# How defect-induced threshold shifts spread: a guided derivation

A population of nominally identical n-channel bulk FinFETs is aged by the same hot-carrier stress. Each device ends with its own threshold shift $V$. This guide derives the probability law of $V$ from four premises, and then uses it to read the mean shift per defect from two population statistics.

At each **Predict** prompt, stop and write down your answer before you read on.

## 1. Premises and conventions

The shift $V$ is the threshold voltage of a device after stress minus the threshold voltage of the same device before stress. The lowercase $v$ stands for a possible value of $V$.

The model rests on four premises.

1. **Number.** The number $M$ of defects that the stress adds to a device is a Poisson variable with mean $N>0$:
$$P(M=n)=e^{-N}\frac{N^n}{n!},\qquad n=0,1,2,\dots$$
2. **Size.** Each defect raises the threshold by a random amount with the exponential density
$$f_1(v)=\frac{1}{\eta}e^{-v/\eta},\qquad v\ge 0,\quad \eta>0.$$
3. **Independence.** The single-defect shifts are independent of one another and of $M$.
4. **Addition.** The shift of a device is the sum of its single-defect shifts, and $V=0$ if $M=0$.

The parameter $N$ is a pure number. The parameter $\eta$ is a voltage, and it is the mean of one single-defect shift, as an integration by parts shows:
$$\int_0^\infty v\,\frac{e^{-v/\eta}}{\eta}\,dv=\int_0^\infty e^{-v/\eta}\,dv=\eta .$$

The letters $\mu$ and $\sigma^2$ denote the mean and the variance of $V$ over the population.

**Predict.** Can the law of $V$ be described by a density alone?

It cannot. A device receives no defect with probability $P(M=0)=e^{-N}$, and premise 4 then gives $V=0$. If at least one defect is present, $V$ is a sum of continuous positive variables, so it is positive with probability one. Hence
$$P(V=0)=e^{-N}.$$
This is a finite probability at a single point. The rest of the law is a density $p(v)$ on $v>0$, whose total weight must be $1-e^{-N}$.

## 2. The shift of a device with exactly $n$ defects

Fix the number of defects first. Let $f_n$ be the density of the sum of $n$ single-defect shifts.

**Predict.** For two defects, the first contributes $u$ and the second contributes $v-u$. What happens to the exponentials when you multiply their densities?

The product is $\eta^{-2}e^{-u/\eta}e^{-(v-u)/\eta}=\eta^{-2}e^{-v/\eta}$, and $u$ has dropped out. Integration over $0\le u\le v$ therefore multiplies by the length $v$:
$$f_2(v)=\frac{v}{\eta^2}e^{-v/\eta}.$$

This suggests the general form
$$f_n(v)=\frac{v^{n-1}}{\eta^n(n-1)!}\,e^{-v/\eta},\qquad n\ge 1. \tag{A}$$

We prove (A) by induction. For $n=1$ it is premise 2. Suppose it holds for some $n$. By independence, the density with one more defect is the convolution
$$f_{n+1}(v)=\int_0^v f_n(u)\,f_1(v-u)\,du .$$
Insert (A) and collect the exponentials as before:
$$f_{n+1}(v)=\frac{e^{-v/\eta}}{\eta^{n+1}(n-1)!}\int_0^v u^{n-1}\,du .$$
The integral equals $v^n/n$, and $n\,(n-1)!=n!$, so
$$f_{n+1}(v)=\frac{v^n}{\eta^{n+1}\,n!}\,e^{-v/\eta}.$$
This is (A) with $n$ replaced by $n+1$, which completes the induction.

## 3. Averaging over the number of defects

**Predict.** You know the density for each $n$ and the probability of each $n$. How do they combine, and at which $n$ does the sum start?

The law of total probability weights each $f_n$ with $P(M=n)$. The term $n=0$ belongs to the point mass, so the density on $v>0$ starts at $n=1$:
$$p(v)=\sum_{n=1}^{\infty}e^{-N}\frac{N^n}{n!}\,\frac{v^{n-1}}{\eta^n(n-1)!}\,e^{-v/\eta}.$$

Take the factors that do not depend on $n$ outside the sum. Since $v^{n-1}=v^n/v$,
$$p(v)=\frac{e^{-N-v/\eta}}{v}\sum_{n=1}^{\infty}\frac{z^n}{n!\,(n-1)!},\qquad z=\frac{Nv}{\eta}. \tag{B}$$

**Predict.** The sum has two factorials whose arguments differ by one. Which special function has such a series?

The modified Bessel function of the first kind and order one is defined by
$$I_1(y)=\sum_{k=0}^{\infty}\frac{(y/2)^{2k+1}}{k!\,(k+1)!}.$$
Set $y=2\sqrt z$. Then $(y/2)^{2k+1}=z^{k+1/2}$. With $n=k+1$ the series becomes
$$I_1(2\sqrt z)=\sum_{n=1}^{\infty}\frac{z^{n-1/2}}{(n-1)!\,n!}.$$
Multiplication by $\sqrt z$ restores the power $z^n$:
$$\sum_{n=1}^{\infty}\frac{z^n}{n!\,(n-1)!}=\sqrt z\,I_1(2\sqrt z).$$

Put this into (B). The prefactor is $\sqrt z/v=\sqrt{N/(\eta v)}$, which gives the density in closed form:
$$\boxed{\,p(v)=e^{-N-v/\eta}\sqrt{\frac{N}{\eta v}}\;I_1\!\left(2\sqrt{\frac{Nv}{\eta}}\right),\quad v>0;\qquad P(V=0)=e^{-N}\,} \tag{C}$$

### Check the total weight

**Predict.** What must the integral of $p$ over $v>0$ be?

Each $f_n$ integrates to one. All terms are nonnegative, so the sum and the integral may be exchanged by Tonelli's theorem:
$$\int_0^\infty p(v)\,dv=\sum_{n=1}^\infty e^{-N}\frac{N^n}{n!}=1-e^{-N}.$$
Together with the point mass $e^{-N}$ the total is one.

### Check the behaviour near zero

The factor $1/\sqrt v$ in (C) might suggest that $p$ diverges at the origin.

**Predict.** Does it?

Return to the series. The first two terms are
$$p(v)=\frac{e^{-N-v/\eta}}{\eta}\left(N+\frac{N^2}{2}\frac{v}{\eta}+\dots\right).$$
As $v\to0^+$ this tends to the finite value $Ne^{-N}/\eta$, because $I_1$ vanishes in proportion to $\sqrt v$ and cancels the divergence.

The same two terms give the initial slope. Differentiation of the exponential contributes $-N$, and differentiation of the bracket contributes $N^2/2$:
$$p'(0^+)=\frac{e^{-N}}{\eta^2}\left(\frac{N^2}{2}-N\right).$$
The density thus starts downward for $N<2$ and upward for $N>2$.

## 4. Mean and variance

The moments follow from the premises without any Bessel integral. Condition on $M$ and then average.

**The mean.** A device with $n$ defects has the conditional mean $n\eta$. The Poisson mean is $N$, because
$$\sum_{n=0}^\infty n\,e^{-N}\frac{N^n}{n!}=N e^{-N}\sum_{n=1}^\infty\frac{N^{n-1}}{(n-1)!}=N .$$
Therefore
$$\mu=N\eta. \tag{D}$$

**The variance.** We need the variance of one exponential shift and the variance of $M$.

For one shift, two integrations by parts give a mean square of $2\eta^2$. Subtracting the squared mean $\eta^2$ leaves a variance of $\eta^2$.

For the Poisson number, cancel two factors of the factorial:
$$\sum_{n=0}^\infty n(n-1)\,e^{-N}\frac{N^n}{n!}=N^2 .$$
The mean square of $M$ is thus $N^2+N$, and its variance is $N^2+N-N^2=N$.

**Predict.** If every defect gave precisely the same shift $\eta$, the variance of $V$ would be $N\eta^2$. Will random sizes add to this, and by how much?

The law of total variance separates the two sources:
$$\sigma^2=\underbrace{\langle \mathrm{Var}(V|M)\rangle}_{\text{random sizes}}+\underbrace{\mathrm{Var}(\langle V|M\rangle)}_{\text{random number}} .$$

- At fixed $M$ the independent variances add, so $\mathrm{Var}(V|M)=M\eta^2$. Its average is $N\eta^2$.
- The conditional mean is $M\eta$. Its variance is $\eta^2\,\mathrm{Var}(M)=N\eta^2$.

The two contributions are equal, and
$$\sigma^2=2N\eta^2. \tag{E}$$

Half of the variance comes from how many defects a device has, and half from how large their shifts are.

## 5. Reading the parameters from two statistics

**Predict.** You have $\mu=N\eta$ and $\sigma^2=2N\eta^2$. Which combination removes $N$?

Divide (E) by (D). The factor $N$ cancels and $\sigma^2/\mu=2\eta$ remains:
$$\boxed{\,\eta=\frac{\sigma^2}{2\mu}\,} \tag{F}$$
Then (D) gives the mean number of defects:
$$N=\frac{\mu}{\eta}=\frac{2\mu^2}{\sigma^2}. \tag{G}$$

Now let the stress continue, with the added premise that $\eta$ stays fixed while $N$ grows.

**Predict.** How does $\sigma$ change when $\mu$ becomes four times as large?

Equation (F) reads $\sigma=\sqrt{2\eta\mu}$, so $\sigma$ doubles. The relative spread is $\sigma/\mu=\sqrt{2/N}$, so it is halved. Ageing under this premise widens the distribution in volts but narrows it relative to its mean.

## 6. The asymmetry, and a test of the model

Two statistics fix two parameters, so they cannot test the model by themselves. A third statistic can. We obtain it from the moment generating function $G(t)=\langle e^{tV}\rangle$.

For one exponential shift and $t<1/\eta$,
$$\int_0^\infty e^{tv}\,\frac{e^{-v/\eta}}{\eta}\,dv=\frac{1}{1-\eta t}.$$

**Predict.** What is the corresponding average for $n$ independent shifts?

The average of a product of independent factors is the product of their averages, so the result is $(1-\eta t)^{-n}$. The Poisson average is then an exponential series:
$$G(t)=e^{-N}\sum_{n=0}^\infty\frac{1}{n!}\left(\frac{N}{1-\eta t}\right)^n=\exp\!\left(\frac{N}{1-\eta t}-N\right).$$

Take the logarithm and expand the geometric series for $|t|<1/\eta$:
$$\ln G(t)=N\sum_{k=1}^{\infty}\eta^k t^k .$$
The cumulants $\kappa_k$ are defined by $\ln G(t)=\sum_{k\ge1}\kappa_k t^k/k!$. Comparison of coefficients gives
$$\kappa_k=k!\,N\eta^k .$$

For $k=1$ and $k=2$ this reproduces (D) and (E) by a separate route. For $k=3$ it gives the third central moment, $\kappa_3=6N\eta^3$. The skewness is
$$\gamma=\frac{\kappa_3}{\sigma^3}=\frac{6N\eta^3}{(2N)^{3/2}\eta^3}=\frac{3}{\sqrt{2N}}. \tag{H}$$

**Predict.** Can $\gamma$ be written with $\mu$ and $\sigma$ alone?

Equation (G) gives $\sqrt{2N}=2\mu/\sigma$, so
$$\gamma=\frac{3\sigma}{2\mu}.$$
No free parameter is left. A population whose skewness differs from this value violates at least one of the four premises.

The skewness is positive, whereas a normal law has zero skewness. To see what this means for rare large shifts, we need the tail probability.

## 7. The probability of exceeding a limit

Let $v_L>0$ be a limit on the shift, and set $x=v_L/\eta$. We want $P(V>v_L)$.

Begin with a device that has $n\ge1$ defects. With $y=v/\eta$, its probability of exceeding the limit is, from (A),
$$S_n(x)=\int_x^\infty\frac{y^{n-1}}{(n-1)!}e^{-y}\,dy .$$

**Predict.** For $n=1$ this is $e^{-x}$. For $n=2$ an integration by parts gives $e^{-x}(1+x)$. What comes next?

The pattern is a truncated exponential series:
$$S_n(x)=e^{-x}\sum_{k=0}^{n-1}\frac{x^k}{k!}.$$
To prove it, differentiate the right-hand side. The derivative of the sum is the same sum without its last term, while the derivative of $e^{-x}$ subtracts the whole sum. The last term alone survives:
$$\frac{dS_n}{dx}=-e^{-x}\frac{x^{n-1}}{(n-1)!}.$$
This is also the derivative of the integral. Both expressions vanish as $x\to\infty$, so they are equal.

Average over the number of defects. The term $n=0$ contributes nothing, since a device without defects has $V=0<v_L$:
$$P(V>v_L)=\sum_{n=1}^{\infty}e^{-N}\frac{N^n}{n!}\,S_n\!\left(\frac{v_L}{\eta}\right). \tag{I}$$

This equals the integral of the density (C) from $v_L$ to infinity, and it needs no Bessel function.

## 8. Numerical illustration: an aged bulk FinFET population

Consider a model population of n-channel bulk FinFETs that satisfies the four premises after a fixed hot-carrier stress. The exercise specifies these population values:

| Quantity | Value |
|---|---|
| Mean shift $\mu$ | 15 mV |
| Standard deviation $\sigma$ | 9 mV |
| Limit on the shift $v_L$ | 50 mV |
| Number of devices | 10000 |

**Predict.** Which parameter can you compute first?

Equation (F) gives the mean shift per defect:
$$\eta=\frac{\sigma^2}{2\mu}.$$
Its value is 2.70 mV. Equation (G) then gives a mean number of defects per device of $N=$ 5.56. Since this exceeds 2, the density rises at first as $v$ increases from zero.

**Devices without a shift.** The point mass is $e^{-N}=$ 0.00387. The expected number of devices with no added defect is 39.

**Asymmetry.** Equation (H) predicts a skewness of 0.900.

**Predict.** A normal law with the same $\mu$ and $\sigma$ is used in place of the derived law. Will it give too many or too few devices beyond the limit?

For the normal law the tail probability is
$$P_{\rm norm}(V>v_L)=\frac12\,\mathrm{erfc}\!\left(\frac{v_L-\mu}{\sqrt2\,\sigma}\right).$$
For the derived law we use (I), with $v_L/\eta=$ 18.5.

| Law | $P(V>v_L)$ | Expected devices beyond the limit |
|---|---|---|
| Poisson number, exponential sizes | 0.00210 | 21.0 |
| Normal, same $\mu$ and $\sigma$ | 5.04 × 10⁻⁵ | 0.504 |

The normal law gives too few. The derived tail probability is larger by a factor of 41.7, although both laws have the same mean and the same variance.

How does the error of the normal law depend on where the limit is set? The figure shows both tail probabilities against $v_L$, with $\mu=$ 15 mV and $\sigma=$ 9 mV held fixed. The two curves stay close together around the mean, but far above it the normal curve falls much faster, and the gap widens as the limit is raised.

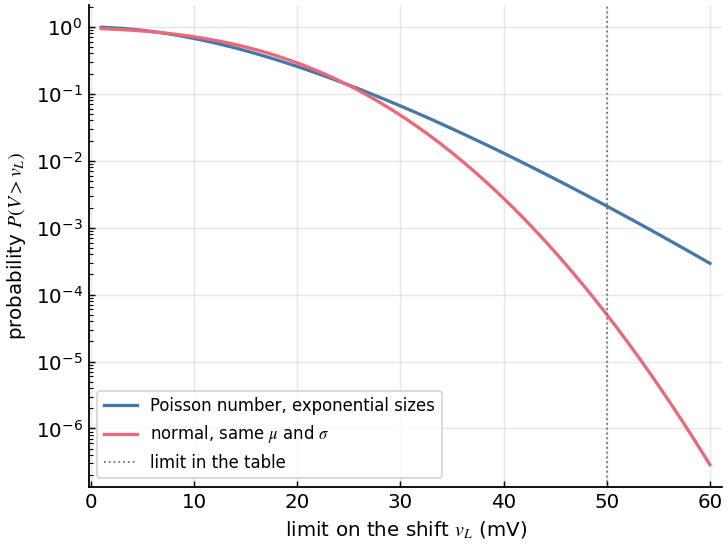

The normal law also errs at the other end. It assigns a probability of 0.0478 to negative shifts, which premises 2 and 4 exclude. For this model population, the mean and standard deviation suffice to find $\eta$ and $N$, but the fraction of devices beyond the limit must be computed from the full law.